\section*{Lattice-matched AlInN and the quaternary matching line on an InGaN template}

\subsection*{Problem}

A thin wurtzite nitride layer grows coherently along the $c$ axis on a relaxed template of In$_t$Ga$_{1-t}$N, with $0\le t<1$. The layer is Al$_x$In$_y$Ga$_z$N, where $x+y+z=1$. The relaxed in-plane lattice parameters of AlN, GaN and InN are $a_A$, $a_G$ and $a_I$, with $a_A<a_G<a_I$.

\begin{enumerate}
\item[(a)] Show that a layer whose relaxed in-plane parameter equals that of the template is free of strain, and that any other layer stores elastic energy. (5 marks)
\item[(b)] Find the aluminium fraction at which the ternary Al$_x$In$_{1-x}$N is matched. (4 marks)
\item[(c)] Find all matched quaternary compositions as a function of the gallium fraction $z$. (5 marks)
\item[(d)] Decide for which templates the ratio $x/y$ is the same along the matching line. (4 marks)
\item[(e)] The matched ternary is diluted with gallium at a fixed ratio $x/y$. Find the resulting in-plane strain. (4 marks)
\item[(f)] Evaluate the results for a model system with the template In$_{0.05}$Ga$_{0.95}$N, a quaternary gallium fraction $z=0.4$, and the assumed lattice parameters $a_A=3.11$~\AA, $a_G=3.19$~\AA{} and $a_I=3.54$~\AA. (3 marks)
\end{enumerate}

\subsection*{Premises and conventions}

\begin{enumerate}
\item The hexagonal $a$ axes of layer and template are parallel. The template keeps its relaxed parameter $a_T$, and the coherent layer adopts it in the plane.
\item Vegard's law holds for layer and template: the relaxed in-plane parameter is the average of the end-member parameters, weighted with the group-III fractions. All parameters refer to one temperature.
\item The layer obeys linear elasticity with a positive definite strain energy, and its top surface is free of traction.
\item Strain is measured from the relaxed state of the layer, so a positive in-plane strain is tensile. The $z$ direction of the strain tensor is the $c$ axis; the symbol $z$ standing alone is the gallium fraction.
\end{enumerate}

With premise 2, the relaxed parameters of layer and template are
\begin{equation}
a_L=x\,a_A+y\,a_I+z\,a_G,\qquad a_T=(1-t)\,a_G+t\,a_I .
\label{eq:vegard}
\end{equation}

\subsection*{(a) Matching and strain}

Two hexagonal meshes with parallel axes differ by a scale factor. The coherent layer is therefore stretched equally in all in-plane directions:
\begin{equation}
\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon=\frac{a_T-a_L}{a_L},\qquad \varepsilon_{xy}=0 .
\label{eq:misfit}
\end{equation}
The components $\varepsilon_{zz}$, $\varepsilon_{xz}$ and $\varepsilon_{yz}$ are not fixed by the template. They take the values that minimise the energy, which is equivalent to zero traction on the top surface. For hexagonal symmetry the two shears enter the energy density through the term $2C_{44}(\varepsilon_{xz}^2+\varepsilon_{yz}^2)$ with $C_{44}>0$, so both vanish at the minimum. What remains is
\begin{equation}
W=(C_{11}+C_{12})\,\varepsilon^2+2C_{13}\,\varepsilon\,\varepsilon_{zz}+\tfrac12 C_{33}\,\varepsilon_{zz}^2 .
\label{eq:energy}
\end{equation}
Setting the derivative with respect to $\varepsilon_{zz}$ to zero gives
\begin{equation}
2C_{13}\,\varepsilon+C_{33}\,\varepsilon_{zz}=0
\quad\Longrightarrow\quad
\varepsilon_{zz}=-\frac{2C_{13}}{C_{33}}\,\varepsilon .
\label{eq:ezz}
\end{equation}
This is a minimum, because positive definiteness requires $C_{33}>0$. Inserting \eqref{eq:ezz} into \eqref{eq:energy}, the second term becomes $-4C_{13}^2\varepsilon^2/C_{33}$ and the third $+2C_{13}^2\varepsilon^2/C_{33}$. Hence
\begin{equation}
W=\left(C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}}\right)\varepsilon^2 .
\label{eq:wmin}
\end{equation}
The bracket is the energy density of a nonzero strain state divided by $\varepsilon^2$, so it is positive. Thus $W=0$ if and only if $\varepsilon=0$, which by \eqref{eq:misfit} means $a_L=a_T$. Equation \eqref{eq:ezz} then gives $\varepsilon_{zz}=0$ as well. The matching condition is therefore $a_L=a_T$, and it places no condition on the $c$ parameter of the layer.

\subsection*{(b) The matched ternary}

For $z=0$ and $y=1-x$, the condition $a_L=a_T$ reads
\begin{equation}
x\,a_A+(1-x)\,a_I=a_T .
\end{equation}
Collecting the terms in $x$ gives $x(a_I-a_A)=a_I-a_T$. Since $a_I-a_A>0$, there is one solution,
\begin{equation}
x_m=\frac{a_I-a_T}{a_I-a_A}.
\label{eq:xm}
\end{equation}
From \eqref{eq:vegard},
\begin{equation}
a_I-a_T=a_I-(1-t)a_G-t\,a_I=(1-t)(a_I-a_G).
\label{eq:diff}
\end{equation}
The matched aluminium fraction is therefore
\begin{equation}
x_m=(1-t)\,x_0,\qquad x_0=\frac{a_I-a_G}{a_I-a_A}.
\label{eq:x0}
\end{equation}
The order $a_A<a_G<a_I$ makes the numerator of $x_0$ positive and smaller than its denominator. Hence $0<x_0<1$ and $0<x_m<1$, so the solution is an admissible composition. For a GaN template, $t=0$ and $x_m=x_0$. Indium in the template lowers the required aluminium fraction by the factor $1-t$.

\subsection*{(c) The quaternary matching line}

For a given gallium fraction $z$, the indium fraction is $y=1-x-z$. The condition $a_L=a_T$ becomes
\begin{equation}
x\,a_A+(1-x-z)\,a_I+z\,a_G=a_T ,
\end{equation}
or, after collecting terms,
\begin{equation}
x\,(a_I-a_A)=(a_I-a_T)-z\,(a_I-a_G).
\end{equation}
With \eqref{eq:diff}, the right-hand side equals $(1-t-z)(a_I-a_G)$. Division by $a_I-a_A$ gives $x$, and $y=1-x-z$ gives the indium fraction:
\begin{equation}
x=x_0\,(1-t-z),\qquad
y=t+(1-x_0)(1-t-z).
\label{eq:line}
\end{equation}
The second expression follows by writing $1-z=t+(1-t-z)$ before subtracting $x$.

The requirement $x\ge0$ limits the gallium fraction to $0\le z\le 1-t$. In this interval $y\ge t\ge0$, so all three fractions are admissible. At $z=0$ the line starts at the matched ternary of part (b). At $z=1-t$ it ends at $x=0$, $y=t$, which is the template composition.

Both fractions in \eqref{eq:line} are linear in $z$, so the matched compositions form the straight segment between these two end points. With
\begin{equation}
s=1-\frac{z}{1-t}
\end{equation}
each point is a mixture of a share $s$ of the matched ternary and a share $1-s$ of the template composition:
\begin{equation}
(x,\,y,\,z)=s\,(x_m,\;1-x_m,\;0)+(1-s)\,(0,\;t,\;1-t).
\label{eq:mix}
\end{equation}

\subsection*{(d) Which ratio is fixed}

Equation \eqref{eq:line} gives, for $z<1-t$,
\begin{equation}
\frac{x}{y-t}=\frac{x_0}{1-x_0}=\frac{a_I-a_G}{a_G-a_A}.
\label{eq:ratio}
\end{equation}
The fixed quantity is the ratio of aluminium to the indium in excess of the template's indium fraction. The ratio $x/y$ itself changes with $z$ as
\begin{equation}
\frac{d}{dz}\left(\frac{x}{y}\right)
=\frac{-x_0\,y+(1-x_0)\,x}{y^2}
=-\frac{x_0\,t}{y^2}.
\label{eq:slope}
\end{equation}
Here $dx/dz=-x_0$ and $dy/dz=-(1-x_0)$ were used, and the terms proportional to $1-t-z$ cancel in the numerator.

For $t=0$ the derivative vanishes. On a GaN template the quaternary thus stays matched for every gallium fraction $z<1$ at the one ratio $x/y=x_0/(1-x_0)$. For $t>0$ the derivative is negative, and the ratio $x/y$ must fall as gallium is added.

The ratio $x/y$ along the matching line is plotted against the gallium fraction $z$ for templates with $t=0$, $t=0.05$ and $t=0.10$, with the lattice parameters fixed at the values assumed for part (f). It stays constant on the GaN template and falls on both InGaN templates, most steeply near the end of the line at $z=1-t$, where the aluminium fraction vanishes.

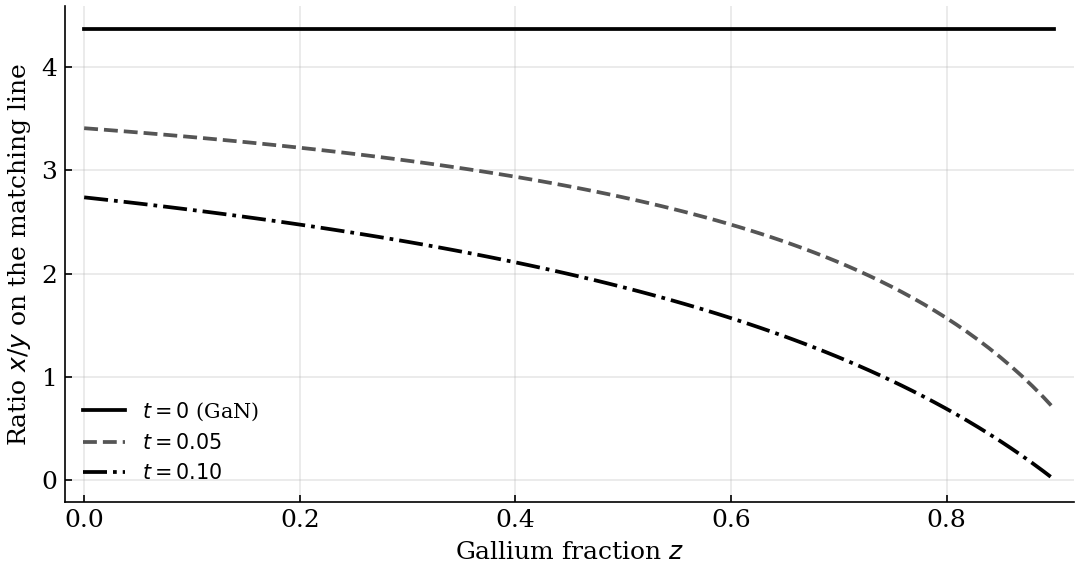

\subsection*{(e) Dilution at a fixed ratio}

Keeping the ratio $x/y$ of the matched ternary while adding gallium means
\begin{equation}
x=(1-z)\,x_m,\qquad y=(1-z)(1-x_m).
\end{equation}
The ternary part has the average parameter $a_T$, so Vegard's law gives
\begin{equation}
a_L=(1-z)\,a_T+z\,a_G .
\end{equation}
Since $a_T-a_G=t\,(a_I-a_G)$, the mismatch is
\begin{equation}
a_T-a_L=z\,(a_T-a_G)=z\,t\,(a_I-a_G).
\end{equation}
The in-plane strain follows from \eqref{eq:misfit}:
\begin{equation}
\varepsilon=\frac{z\,t\,(a_I-a_G)}{a_T-z\,t\,(a_I-a_G)} .
\label{eq:fixed}
\end{equation}
The denominator is $a_L>0$. The strain is therefore zero for $t=0$, in agreement with part (d), and tensile for $t>0$ and $z>0$.

\subsection*{(f) Numerical illustration}

The lattice parameters are assumed, so the following values belong to the model system. The template parameter is
\begin{equation}
a_T=0.95\times3.19~\text{\AA}+0.05\times3.54~\text{\AA}=3.2075~\text{\AA}.
\end{equation}
Equation \eqref{eq:x0} gives $x_0=0.814$ for a GaN template and
\begin{equation}
x_m=0.95\times0.814=0.773
\end{equation}
for the InGaN template. The matched ternary is Al$_{0.773}$In$_{0.227}$N.

For the quaternary with $z=0.4$, equation \eqref{eq:line} gives
\begin{equation}
x=0.448,\qquad y=0.152.
\end{equation}
Inserting the unrounded fractions into Vegard's law confirms the match. The AlN, InN and GaN terms are
\begin{equation}
a_L=(1.3923+0.5392+1.2760)~\text{\AA}=3.2075~\text{\AA}=a_T .
\end{equation}
The ratio $x/y$ has fallen from 3.41 in the matched ternary to 2.94 in this quaternary. Had it been kept at the ternary value, equation \eqref{eq:fixed} would give a tensile in-plane strain of
\begin{equation}
\varepsilon=0.219\,\% .
\end{equation}